# Bose–Einstein and Fermi–Dirac distributions from the most probable distribution

**Lecturer:** Take an ideal gas of identical particles in a container of fixed size. The premises are these.

1. The particles do not interact, so a quantum state of the gas is specified by how many particles occupy each one-particle state. That number is 0, 1, 2, … for bosons and 0 or 1 for fermions.
2. The one-particle states are collected into $M$ groups. Group $i$ has $G_i$ states, all assigned the energy $e_i$, and holds $N_i$ particles. At least two of the $e_i$ differ.
3. The gas is isolated, with $N=\sum_i N_i$ and $E=\sum_i N_ie_i$ fixed, and all its allowed quantum states are equally probable.
4. The gas is large: $G_i$ and $N_i$ grow in proportion to a size factor $\lambda$, while $M$ and the $e_i$ stay fixed.

**Student:** Then count the states first. Why isn't it $G_i^{N_i}$ per group?

**Lecturer:** That number assigns a state to each labelled particle, whereas premise 1 has no labels. For bosons, write the $N_i$ particles as dots and separate the $G_i$ states by $G_i-1$ bars. Each arrangement of dots and bars is one quantum state. For fermions, choose which $N_i$ of the $G_i$ states are filled. Hence

$$W_{\rm B}=\prod_i\frac{(N_i+G_i-1)!}{N_i!\,(G_i-1)!},\qquad W_{\rm F}=\prod_i\frac{G_i!}{N_i!\,(G_i-N_i)!}.$$

## Finding the maximum

**Student:** Factorials have no derivative with respect to an integer.

**Lecturer:** Use Stirling's formula, $\ln x!=x\ln x-x+O(\ln x)$ for large $x$. In the boson factor, replacing $G_i-1$ by $G_i$ in both places multiplies it by $(N_i+G_i)/G_i$, which stays fixed as $\lambda$ grows. The linear terms cancel in both cases. With $\sigma=+1$ for bosons and $\sigma=-1$ for fermions, the leading part of $\ln W$ is

$$\Phi=\sum_i\phi_i,\qquad \phi_i=\sigma\big[(G_i+\sigma N_i)\ln(G_i+\sigma N_i)-G_i\ln G_i\big]-N_i\ln N_i .$$

This is a smooth function of continuous $N_i$. Since $\sigma^2=1$,

$$\frac{\partial\phi_i}{\partial N_i}=\ln\frac{G_i+\sigma N_i}{N_i},\qquad \frac{\partial^2\phi_i}{\partial N_i^2}=-\frac{G_i}{N_i(G_i+\sigma N_i)}<0 .$$

To respect the two constraints, make $\Phi-\alpha N-\beta E$ stationary, with multipliers $\alpha$ and $\beta$:

$$\ln\frac{G_i+\sigma N_i}{N_i}=\alpha+\beta e_i .$$

Exponentiating gives $G_i/N_i+\sigma=e^{\alpha+\beta e_i}$, so

$$\boxed{\frac{N_i}{G_i}=\frac{1}{e^{\alpha+\beta e_i}-\sigma}}$$

For bosons, $N_i>0$ requires $\alpha+\beta e_i>0$ in every group.

**Student:** Stationary could mean a minimum or a saddle.

**Lecturer:** The second derivative excludes both. Each $\phi_i$ is strictly concave, so it lies below its tangent. Let $N_i$ be the boxed values and $N_i'$ any other distribution, with totals $N'$ and $E'$. Adding the tangent inequalities gives

$$\Phi(N')<\Phi(N)+\sum_i(\alpha+\beta e_i)(N_i'-N_i)=\Phi(N)+\alpha(N'-N)+\beta(E'-E),$$

where $\Phi(N')$ and $\Phi(N)$ are evaluated at the two distributions. If both have the same totals, the last two terms vanish. The boxed distribution is therefore the unique maximum for the $N$ and $E$ that it produces.

## From the maximum to the entropy

**Student:** The entropy is $S=k\ln\Omega$, where $\Omega$ counts all allowed states. You have kept one distribution and thrown the others away.

**Lecturer:** Let us bound what was thrown away. Call the maximum $\Phi^*$. Integer $N_i$ need not give exactly the energy $E$, so allow energies within $\Delta=\sum_i|e_i|$ of it. The boxed $N_i$ can be rounded up or down, each by less than 1, with the integer total $N$ preserved. The energy then stays inside this window. Near the maximum the slopes $\alpha+\beta e_i$ are finite, so rounding changes $\Phi$ by a bounded amount. Thus $\ln\Omega\ge\Phi^*-O(\ln\lambda)$.

For the upper bound, each $N_i$ takes at most $N+1$ values, so there are at most $(N+1)^M$ distributions. By the tangent inequality none of them has $\Phi$ above $\Phi^*+|\beta|\Delta$. Therefore

$$\ln\Omega\le\Phi^*+|\beta|\Delta+M\ln(N+1)+O(\ln\lambda).$$

Multiplying all $N_i$ and $G_i$ by $\lambda$ multiplies $\Phi^*$ by $\lambda$ and leaves $\alpha$ and $\beta$ unchanged. The corrections grow no faster than $\ln\lambda$. To leading order in the size, $S=k\Phi^*$.

## Identifying the multipliers

**Student:** So far $\alpha$ and $\beta$ are bookkeeping. What makes $\beta$ a temperature?

**Lecturer:** Compare two neighbouring equilibrium states of the same container. The $e_i$ and $G_i$ are fixed, so

$$\frac{dS}{k}=\sum_i\frac{\partial\phi_i}{\partial N_i}\,dN_i=\sum_i(\alpha+\beta e_i)\,dN_i=\alpha\,dN+\beta\,dE .$$

At fixed size, thermodynamics states $dE=T\,dS+\mu\,dN$, or

$$\frac{dS}{k}=\frac{dE}{kT}-\frac{\mu}{kT}\,dN .$$

**Student:** You may equate coefficients if $dN$ and $dE$ can be varied independently. Can they?

**Lecturer:** Differentiate the boxed result. With $c_i=N_i(1+\sigma N_i/G_i)>0$, it gives $dN_i=-c_i(d\alpha+e_i\,d\beta)$. Hence

$$dN=-\sum_ic_i(d\alpha+e_i\,d\beta),\qquad dE=-\sum_ic_ie_i(d\alpha+e_i\,d\beta).$$

The determinant of this linear map is

$$\sum_ic_i\sum_jc_je_j^2-\Big(\sum_ic_ie_i\Big)^2=\sum_{i<j}c_ic_j(e_i-e_j)^2>0,$$

because at least two energies differ. Every pair $(dN,dE)$ is reached by some $(d\alpha,d\beta)$, and the coefficients must agree:

$$\beta=\frac1{kT},\qquad \alpha=-\frac{\mu}{kT},\qquad \frac{N_i}{G_i}=\frac{1}{e^{(e_i-\mu)/kT}\mp1},$$

with the upper sign for bosons and the lower sign for fermions. The energies $e_i$ and $\mu$ are measured from the same zero.

## Electrons in a two-dimensional channel

**Student:** Show me a case where the sign matters.

**Lecturer:** Take a model semiconductor channel at 300 K with a sheet density $n$ of 5 × 10¹² cm⁻². Its electrons are assumed not to interact and to occupy one parabolic subband in one valley, with two spin states and an assumed effective mass $m$ of 0.2 electron masses. Energies start at the subband bottom.

With periodic boundaries on an area $A$, each wavevector occupies $(2\pi)^2/A$ in the plane of wavevectors. The number of states up to energy $e=\hbar^2k_e^2/2m$, with $k_e$ the wavenumber, is

$$2\,\frac{\pi k_e^2A}{(2\pi)^2}=\frac{mA}{\pi\hbar^2}\,e .$$

The density of states per area is therefore the constant $g=m/\pi\hbar^2$, here 8.35 × 10¹³ eV⁻¹ cm⁻².

**Student:** But your groups had a single energy each, and this spectrum is continuous.

**Lecturer:** Use groups of width $\delta$, so that $G_i=gA\delta$. First let $A$ grow at fixed $n$, which is the limit of premise 4. Then let $\delta$ shrink and the covered energy range grow. The sum over groups becomes an integral:

$$n=\int_0^\infty\frac{g\,de}{e^{(e-\mu)/kT}+1}=gkT\ln\!\left(1+e^{\mu/kT}\right).$$

Solving for $\mu$, and then setting $e=0$ in the Fermi–Dirac distribution, gives

$$\mu=kT\ln\!\left(e^{n/gkT}-1\right),\qquad f(0)=\frac1{e^{-\mu/kT}+1}=1-e^{-n/gkT}.$$

For this model $n/gkT$ is 2.31. The chemical potential lies 57.2 meV above the subband bottom, and the states at the bottom have a mean occupation of 0.901.

**Student:** What if I drop the $+1$ and use $e^{(\mu-e)/kT}$?

**Lecturer:** Then the same integral gives $n=gkTe^{\mu/kT}$, and the occupation at the bottom becomes $n/gkT$, which is 2.31. This exceeds 1, contrary to the fermion rule in premise 1. The $+1$ keeps the occupation below 1 at the same density and temperature.

The two occupations at the subband bottom nearly coincide at low density, but as $n$ grows the one without the $+1$ rises in a straight line past 1, while the Fermi–Dirac value bends over and stays below 1. Both are plotted against the sheet density, with the temperature held at 300 K and the effective mass at 0.2 electron masses. The vertical line marks the channel's density of 5 × 10¹² cm⁻².

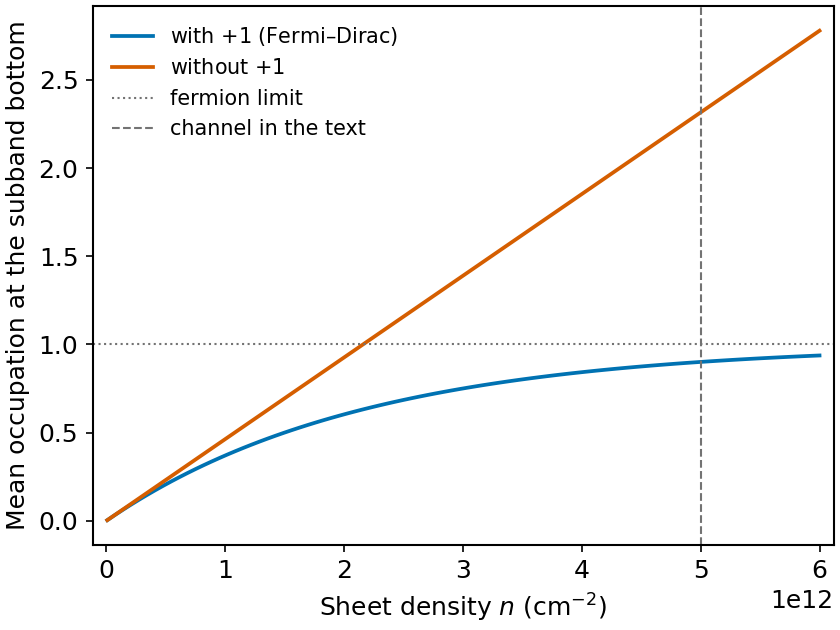

